# How much in-band power can a tin plasma at 30 eV put into a given etendue?

## Question

I am modelling a laser-produced tin plasma with $k_BT$ = 30 eV as a light source for a band of total width 2 % centred on 13.5 nm. The optical system accepts an etendue of 3 mm² sr. Can I raise the in-band power without limit by adding more tin, by tuning the ionisation balance so that more lines fall in the band, or by putting a mirror behind the plasma? If there is a ceiling, how does it follow from radiation transport, and what becomes of it when the source is pulsed?

## Answer

If the populations are thermal at temperatures not above $T$, there is a ceiling: the etendue times the Planck radiance integrated over the band, times the duty factor. The six problems below derive it and evaluate it for your source.

The spectral radiance $I_\lambda$ is the power per unit projected area, solid angle and wavelength, summed over both polarisations. In this convention the Planck function is

$$B_\lambda(T)=\frac{C_\lambda}{e^x-1},\qquad C_\lambda=\frac{2hc^2}{\lambda^5},\qquad x=\frac{hc}{\lambda k_BT}.$$

The band runs from $\lambda_0-\Delta\lambda/2$ to $\lambda_0+\Delta\lambda/2$. The premises are these:

1. Light follows geometrical rays, the refractive index is 1, and the plasma emits and absorbs without scattering.
2. Each radiative process at wavelength $\lambda$ connects a lower state $l$ and an upper state $u$ separated by $hc/\lambda$. Absorption, stimulated emission and spontaneous emission are isotropic and share one spectral profile.
3. The populations per state of each such pair obey $f_u/f_l\le e^{-x}$ at every place, time and in-band wavelength. This defines "thermal populations at a temperature not above $T$".
4. The optics neither emit nor amplify in-band light, and they leave the wavelength unchanged. Each accepted ray traces back along a single path, and no in-band light enters from outside.

### Problem 1. One transition

*Find the ratio of emission to absorption for one pair of states, and bound it.*

**Solution.** For a bound level of number density $n$ and statistical weight $g$, the population per state is $f=n/g$. The Einstein relations give the emission coefficient $j_\lambda$ and the absorption coefficient $\kappa_\lambda$, net of stimulated emission, as

$$j_\lambda=a\,C_\lambda f_u,\qquad \kappa_\lambda=a\,(f_l-f_u),$$

where the common factor $a>0$ contains the strength and the profile of the transition. Premise 3 makes $\kappa_\lambda$ positive.

Define the excitation temperature by $f_u/f_l=\exp(-hc/\lambda k_BT_{\rm ex})$, so that premise 3 reads $T_{\rm ex}\le T$. In the source function $S_\lambda=j_\lambda/\kappa_\lambda$ the factor $a$ cancels:

$$S_\lambda=\frac{C_\lambda}{f_l/f_u-1}=B_\lambda(T_{\rm ex}).$$

The Planck function rises with temperature, because

$$y\equiv\frac{\partial\ln B_\lambda}{\partial\ln T}=\frac{x}{1-e^{-x}}>0.$$

Hence $S_\lambda\le B_\lambda(T)$, whatever the strength of the transition.

### Problem 2. Many charge states and the continuum

*Let the free electrons be non-degenerate and Maxwellian, with density $n_e$ and temperature $T_e\le T$. Find a condition on the ionisation balance under which the continuum obeys premise 3. Then bound the source function of the whole mixture.*

**Solution.** Put $\Lambda=h/\sqrt{2\pi m_ek_BT_e}$ and $x_e=hc/\lambda k_BT_e$. A free-electron state of kinetic energy $\varepsilon$ has the occupation $\tfrac12n_e\Lambda^3e^{-\varepsilon/k_BT_e}$, where the factor $\tfrac12$ accounts for the two spin states. Two such states separated by $hc/\lambda$ have $f_l/f_u=e^{x_e}$, so free-free radiation obeys premise 3.

In photoionisation and radiative recombination the lower state belongs to a level $(n_l,g_l)$ with ionisation energy $\chi$. The upper state consists of the next ion $(n_+,g_+)$ and an electron with $\varepsilon=hc/\lambda-\chi$, so

$$f_u=\frac{n_+}{g_+}\,\frac{n_e\Lambda^3}{2}\,e^{-\varepsilon/k_BT_e}.$$

Write $n_l$ as a departure coefficient $b$ times its Saha value:

$$n_l=b\,n_+n_e\,\frac{g_l}{2g_+}\,\Lambda^3e^{\chi/k_BT_e}.$$

Dividing $f_l=n_l/g_l$ by $f_u$ gives

$$\frac{f_l}{f_u}=b\,e^{x_e},\qquad S_\lambda=\frac{C_\lambda}{b\,e^{x_e}-1}.$$

The bound-free continuum therefore obeys premise 3 if $b\ge1$ for every level that contributes to it in the band. For a level with $e^{-x_e}<b<1$ the excitation temperature of the pair lies above $T_e$, and $T$ must then be chosen at least as high as that excitation temperature.

Now add all processes $i$ of all charge states. By premise 3, each has $\kappa_{\lambda,i}>0$ and $S_{\lambda,i}\le B_\lambda(T)$, so

$$S_\lambda=\frac{\sum_i\kappa_{\lambda,i}S_{\lambda,i}}{\sum_i\kappa_{\lambda,i}}\le B_\lambda(T).\tag{1}$$

Moving more lines into the band raises the opacity, while the source function remains a weighted mean of terms that are each at most $B_\lambda(T)$.

### Problem 3. Transport along a ray

*Bound the radiance that leaves a non-uniform plasma, with or without a mirror behind it.*

**Solution.** Let $s$ be the distance along the ray, and take the coefficients at the moment the light passes. With the optical depth $d\tau=\kappa_\lambda\,ds$, the transfer equation is

$$\frac{dI_\lambda}{d\tau}=S_\lambda-I_\lambda.$$

Since $T$ is one fixed number, the deficit $U=B_\lambda(T)-I_\lambda$ obeys $dU/d\tau=-U+B_\lambda(T)-S_\lambda$. The integrating factor $e^\tau$ gives

$$U(\tau)=U(0)\,e^{-\tau}+\int_0^\tau\left[B_\lambda(T)-S_\lambda(\tau')\right]e^{-(\tau-\tau')}\,d\tau'.$$

By (1) the integrand is non-negative, so $U(\tau)\ge U(0)e^{-\tau}$. A ray that enters dark has $U(0)=B_\lambda(T)$ and leaves with

$$I_\lambda\le B_\lambda(T)\,(1-e^{-\tau})\le B_\lambda(T).\tag{2}$$

The first inequality becomes an equality when $S_\lambda=B_\lambda(T)$ along the whole path. Adding tin to such a plasma increases $\tau$, and the radiance saturates at $B_\lambda(T)$.

A passive mirror returns at most the radiance it receives, so the returning ray enters with $U(0)\ge0$ and leaves with $U\ge0$. By induction, $I_\lambda\le B_\lambda(T)$ after any number of passes.

### Problem 4. From radiance to power

*Bound the in-band power delivered into a system of etendue $G$. Sharpen the bound for a spherical plasma of radius $r$ whose light is collected over a solid angle $\Omega$ of directions.*

**Solution.** A narrow bundle that crosses an area $dA$ at an angle $\theta$ to its normal, within a solid angle $d\Omega$, has the etendue $dG=\cos\theta\,dA\,d\Omega$. It carries the power $I_\lambda\,dG\,d\lambda$. The etendue $G$ of the system is the integral of $dG$ over the accepted rays.

By Liouville's theorem for geometrical rays, $dG$ is conserved in free propagation and specular reflection. By premise 4 the power of the bundle is multiplied by a transmission $\eta\le1$ on its way from the plasma. With $I_\lambda$ taken where the ray last leaves the plasma, Problem 3 gives

$$P=\int_{\rm band}d\lambda\int\eta\,I_\lambda\,dG\;\le\;G\int_{\rm band}B_\lambda(T)\,d\lambda\equiv P_{\max}.\tag{3}$$

The power approaches $P_{\max}$ when $\eta=1$ and every accepted ray crosses a plasma with $S_\lambda=B_\lambda(T)$ and $\tau\to\infty$ throughout the band. No smaller bound therefore follows from the premises.

A sphere presents the projected area $\pi r^2$ in each direction, so the collected rays that leave it have the etendue

$$G_s=\pi r^2\Omega.$$

Accepted rays that never cross the plasma are dark. For this source, $G$ in (3) can thus be replaced by $\min(G,G_s)$.

### Problem 5. Narrow band and pulsed operation

*Reduce (3) to a product, find the leading correction, and average over a train of pulses.*

**Solution.** Define $\delta$ by

$$\int_{\rm band}B_\lambda(T)\,d\lambda=B_{\lambda_0}(T)\,\Delta\lambda\,(1+\delta).$$

Expand $B_\lambda$ about $\lambda_0$. The odd terms cancel over the symmetric band, and the quadratic term contributes $\Delta\lambda^3\,\partial_\lambda^2B_\lambda/24$. Thus

$$\delta=\frac{q}{24}\left(\frac{\Delta\lambda}{\lambda_0}\right)^2+O\!\left(\frac{\Delta\lambda^4}{\lambda_0^4}\right),\qquad q=\left.\frac{\lambda^2\,\partial_\lambda^2B_\lambda}{B_\lambda}\right|_{\lambda_0}.$$

With $y$ from Problem 1, differentiation gives $\lambda\,\partial_\lambda\ln B_\lambda=y-5$ and $\lambda\,\partial_\lambda y=y^2-y-xy$. Therefore

$$q=(y-5)^2-(y-5)+y^2-y-xy=2y^2-(12+x)\,y+30,$$

with $x$ and $y$ evaluated at $\lambda_0$. During emission, up to the factor $1+\delta$,

$$\boxed{P\le P_{\max}\simeq G\,B_{\lambda_0}(T)\,\Delta\lambda}\tag{4}$$

Let the pulses repeat at the rate $\nu$, and let each accepted ray carry in-band light, including light delayed by mirrors, for at most a time $t_p\le1/\nu$ per pulse. The time integral of its radiance over one pulse is at most $t_pB_\lambda(T)$, so the energy per pulse is at most $t_pP_{\max}$. With the duty factor $D=\nu t_p$, the mean power obeys

$$\boxed{\bar P\le D\,P_{\max}\simeq D\,G\,B_{\lambda_0}(T)\,\Delta\lambda}\tag{5}$$

### Problem 6. The tin source

*Take premises 1 to 4 to hold with $k_BT$ = 30 eV, $\lambda_0$ = 13.5 nm, $\Delta\lambda/\lambda_0$ = 2 % and $G$ = 3 mm² sr. (a) Find the bound during emission. (b) Find the mean-power bound for a model pulse train with an assumed rate of 50 kHz and an assumed time $t_p$ = 20 ns. (c) Repeat (b) for a model sphere with an assumed radius of 0.1 mm and an assumed collection angle of 5 sr.*

**Solution.** (a) The ingredients of (4) are:

| Quantity | Value |
|---|---|
| Photon energy $hc/\lambda_0$ | 91.8 eV |
| $x$ | 3.06 |
| $1/(e^x-1)$ | 0.0491 |
| $C_{\lambda_0}$ | 2.66 × 10⁸ W/(mm² sr nm) |
| $B_{\lambda_0}(T)$ | 1.30 × 10⁷ W/(mm² sr nm) |
| $\Delta\lambda$ | 0.270 nm |

Their product with the etendue is $G\,B_{\lambda_0}\Delta\lambda$ = 10.6 MW.

With $y$ = 3.21 and $q$ = 2.26, the quadratic term predicts $\delta$ = 3.76 × 10⁻⁵. Numerical integration over the band gives 3.76 × 10⁻⁵, so the product form reproduces the integral to better than one part in $10^4$.

(b) The duty factor of the model is $D$ = 0.10 %. Each pulse delivers at most 211 mJ, and the mean power is at most 10.6 kW.

(c) The model sphere has $G_s$ = 0.157 mm² sr, which is smaller than $G$ and amounts to 5.24 % of it. Its mean power is therefore at most 553 W. This bound grows as $r^2$ until $G_s=G$, at $r=\sqrt{G/\pi\Omega}$ = 0.437 mm. For larger radii it stays at the value found in (b).

The plot below shows the mean-power bound against the radius of the sphere for your $k_BT$ = 30 eV and, for comparison, for 20 and 45 eV, with the same band and with $G$ = 3 mm² sr, $\Omega$ = 5 sr and $D$ = 0.10 % held fixed. Each curve rises as $r^2$ and turns flat at the same radius, 0.437 mm, where the source fills the accepted etendue. Beyond it a larger plasma gains nothing, whereas a higher temperature lifts the whole curve through $B_\lambda(T)$.

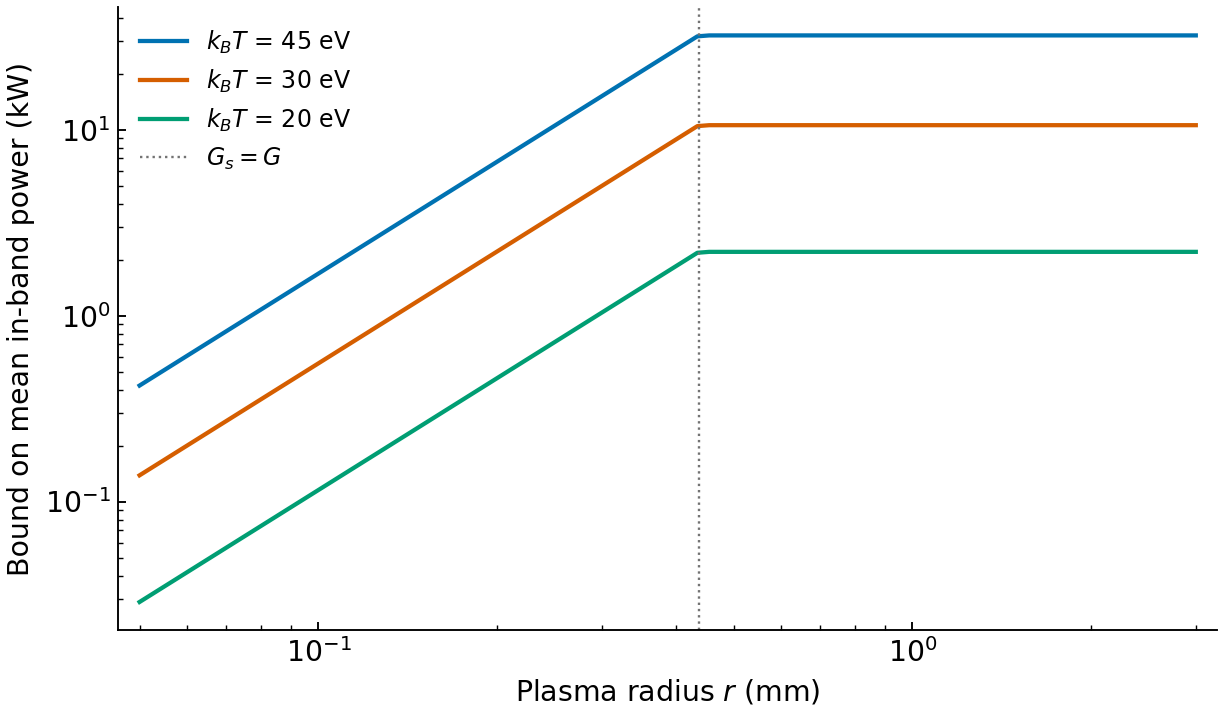

As long as premises 1 to 4 hold at 30 eV, no amount of tin, choice of charge states or arrangement of mirrors delivers more than **10.6 MW during emission** into your band and etendue. For the model pulse train at 50 kHz, with each accepted ray lit for at most 20 ns per pulse including light delayed by mirrors, the ceiling is **10.6 kW on average**.